\section*{Margin comments on the quadrupole moment from $g$ values and magnetisability}

For a neutral closed-shell molecule with principal axes $a,b,c$,
\begin{equation}
Q_{aa}=-\frac{e}{2M_p}\left(2g_{aa}I_{aa}-g_{bb}I_{bb}-g_{cc}I_{cc}\right)-\frac{2m_e}{e}\left(2\xi_{aa}-\xi_{bb}-\xi_{cc}\right),
\label{general}
\end{equation}
and for a linear molecule in a $\Sigma$ state
\begin{equation}
Q=\frac{e\,g\,I}{M_p}-\frac{4m_e}{e}\,\Delta\xi,\qquad \Delta\xi=\xi_\parallel-\xi_\perp .
\label{linear}
\end{equation}
Here $e>0$, $M_p$ is the proton mass and $I$ the moment of inertia. The rotational Zeeman energy is $-g\mu_N\,\mathbf J\cdot\mathbf B$ with $\mathbf J$ in units of $\hbar$ and $\mu_N=e\hbar/2M_p$. The quadratic energy is $-\tfrac12\mathbf B\cdot\boldsymbol\xi\cdot\mathbf B$. The quadrupole moment is $Q_{aa}=\tfrac12\sum_i q_i(3a_i^2-r_i^2)$, averaged over the electrons.

\paragraph{The question.} A beam resonance experiment on H$_2$ yields $g$ and $\Delta\xi$, and hence $Q$. How do $Q$ and the readings respond if (A) the nuclei are exchanged for heavier isotopes, (B) the field is doubled, (C) the field calibration is revised upwards, or (D) a longer bond is used in $I$?

\paragraph{At ``eliminating the paramagnetic sum''.} With $L_a$ taken about the centre of mass, let
\begin{equation}
S_a=\sum_{n\neq0}\frac{|\langle n|L_a|0\rangle|^2}{E_n-E_0}.
\end{equation}
Rotation at angular velocity $\omega$ adds $-\omega L_a$ to the electronic Hamiltonian and induces $\langle L_a\rangle=2\omega S_a$. A field adds $(eB/2m_e)L_a$ and a term in $B^2$. With nuclear charge numbers $Z_k$, the two responses are
\begin{align}
g_{aa}I_{aa}&=M_p\sum_k Z_k(b_k^2+c_k^2)-\frac{2M_p}{m_e}S_a,\\
\xi_{aa}&=-\frac{e^2}{4m_e}\Big\langle\sum_i(b_i^2+c_i^2)\Big\rangle+\frac{e^2}{2m_e^2}S_a .
\end{align}
Write $q_{aa}=e\big(\sum_kZ_ka_k^2-\langle\sum_ia_i^2\rangle\big)$ for the second moment of charge. The combination free of $S_a$ is
\begin{equation}
q_{bb}+q_{cc}=\frac{e}{M_p}g_{aa}I_{aa}+\frac{4m_e}{e}\xi_{aa}.
\label{second}
\end{equation}
Since $Q_{aa}=\tfrac12(2q_{aa}-q_{bb}-q_{cc})$, the three versions of \eqref{second} combine to \eqref{general}.

\paragraph{At ``for a linear molecule''.} Along the axis all nuclei have $b_k=c_k=0$, and $L_a|0\rangle=0$ in a $\Sigma$ state. The product $g_{aa}I_{aa}$ therefore vanishes, and no separate value of $g_{aa}$ is needed. The two perpendicular products are equal, which turns \eqref{general} into \eqref{linear}.

\paragraph{At ``the anisotropy comes from the quadratic Zeeman term''.} If $\theta$ is the angle between axis and field, $\cos^2\theta=\tfrac13+\tfrac23P_2(\cos\theta)$. The orientation-dependent energy is thus $-\tfrac13\Delta\xi B^2\langle P_2\rangle$. For $J=1$, $\langle P_2\rangle$ is $\tfrac25$ at $M=0$ and $-\tfrac15$ at $M=\pm1$. With nuclear-spin couplings left out, two combinations of the level energies $W_M$ separate the effects to order $B^2$:
\begin{align}
\nu_1&=\frac{W_{-1}-W_{+1}}{h}=\frac{2g\mu_NB}{h},\\
\nu_2&=\frac{W_{+1}+W_{-1}-2W_0}{2h}=\frac{\Delta\xi B^2}{5h}.
\end{align}
Inserted in \eqref{linear}, they give $Q$ directly in terms of the readings:
\begin{equation}
Q=P_g-P_\xi,\qquad P_g=\frac{2\pi\nu_1I}{B},\qquad P_\xi=\frac{20\,m_eh\,\nu_2}{eB^2}.
\label{readings}
\end{equation}
The proton mass has cancelled: it entered through the unit $\mu_N$, so it stays the proton mass in \eqref{linear} when the nuclei are deuterons.

\paragraph{A model H$_2$ to work with.} Take made-up readings $\nu_1$ of 13.5 MHz and $\nu_2$ of 2.5 kHz at 1 T, and an assumed bond length $R$ of 0.075 nm. Point masses of 1.008 amu at the nuclei give $I=M_{\mathrm H}R^2/2$. Then $g$ is 0.886 and $\Delta\xi/h$ is 12.5 kHz/T$^2$. In units of $ea_0^2$, $P_g$ is 0.890, $P_\xi$ is 0.420 and $Q$ is 0.470. These values belong to the model.

\paragraph{Change A: heavier isotopes.} \emph{Reasoning.} Clamp the nuclei at the same distance. The charges and the electronic state are then unchanged, and so are $Q$ and $\Delta\xi$. Equation \eqref{linear} leaves one possibility: $gI$ is unchanged, and $g$ falls as $1/I$.

In HD the centre of mass moves off the midpoint, which alters both the nuclear sum and $S_\perp$. Their combination survives. By \eqref{second}, $egI/M_p$ equals $q_\parallel+q_\perp-(4m_e/e)\xi_\perp$. The second moments do not depend on the origin when charge and dipole moment vanish, and the total $\xi_\perp$ does not depend on the gauge origin for exact electronic states.

\emph{Calculation.} With a deuterium mass of 2.014 amu,
\begin{equation}
\frac{g(\mathrm D_2)}{g(\mathrm H_2)}=\frac{M_{\mathrm H}}{M_{\mathrm D}},\qquad
\frac{g(\mathrm{HD})}{g(\mathrm H_2)}=\frac{M_{\mathrm H}+M_{\mathrm D}}{2M_{\mathrm D}} .
\end{equation}
The ratios are 0.500 and 0.750. At the same field $\nu_1$ drops to 6.76 MHz in D$_2$ and to 10.1 MHz in HD, while $\nu_2$ stays. Combining the $g$ of H$_2$ with the $I$ of D$_2$ would wrongly yield a $Q$ of 1.36 $ea_0^2$.

\paragraph{Change B: the field is doubled.} \emph{Reasoning.} The molecular constants stay, so $Q$ must stay. The linear reading doubles and the quadratic one quadruples.

\emph{Calculation.} The readings become 27 MHz and 10 kHz. In \eqref{readings} the factors 2 and 4 cancel against $B$ and $B^2$, and $Q$ is again 0.470 $ea_0^2$.

\paragraph{Change C: the calibration is revised.} \emph{Reasoning.} Now the readings are fixed and the value assigned to $B$ rises by a fraction $\varepsilon$. Both terms of \eqref{readings} shrink, but $P_\xi$ shrinks twice as fast to first order, and it is subtracted. The sign therefore depends on whether $P_\xi$ exceeds half of $P_g$:
\begin{equation}
\delta Q\simeq\varepsilon\,(2P_\xi-P_g).
\end{equation}
In the model $P_\xi/P_g$ is 0.472, which is below one half, so $Q$ falls. The two contributions largely cancel.

\emph{Calculation.} For a revision of 1\,\%, the full expression $P_g/(1+\varepsilon)-P_\xi/(1+\varepsilon)^2$ lowers $Q$ by 0.115\,\%. The first-order estimate is 0.107\,\%.

\paragraph{Change D: a longer bond in $I$.} \emph{Reasoning.} Keep both readings and the field, and raise $R$ by the fraction $\varepsilon$. $P_g$ grows as $R^2$, whereas $P_\xi$ does not contain $R$. Hence $Q$ rises, and its relative change exceeds that of $I$ by the factor $P_g/Q$, which is larger than one because $P_\xi$ is positive:
\begin{equation}
\frac{\delta Q}{Q}=(2\varepsilon+\varepsilon^2)\,\frac{P_g}{Q}.
\end{equation}

\emph{Calculation.} The factor $P_g/Q$ is 1.89. A bond longer by 1\,\% raises $I$ by 2.01\,\% and $Q$ by 3.80\,\%. In this model the same relative revision thus moves $Q$ further, and in the opposite direction, when it is applied to the bond length instead of the field.

The relative change of $Q$ is plotted against the upward revision $\varepsilon$, applied either to the bond length, from 0.075 nm at a fixed field, or to the field, from 1 T at a fixed bond length. The readings stay at $\nu_1$ of 13.5 MHz and $\nu_2$ of 2.5 kHz. The curve for the bond length climbs steeply, while the one for the field sinks only slightly below zero.

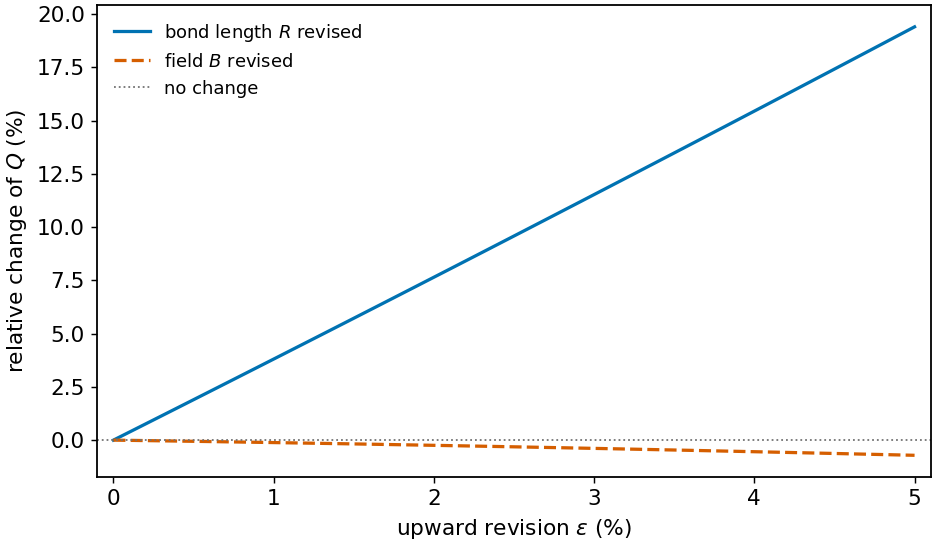

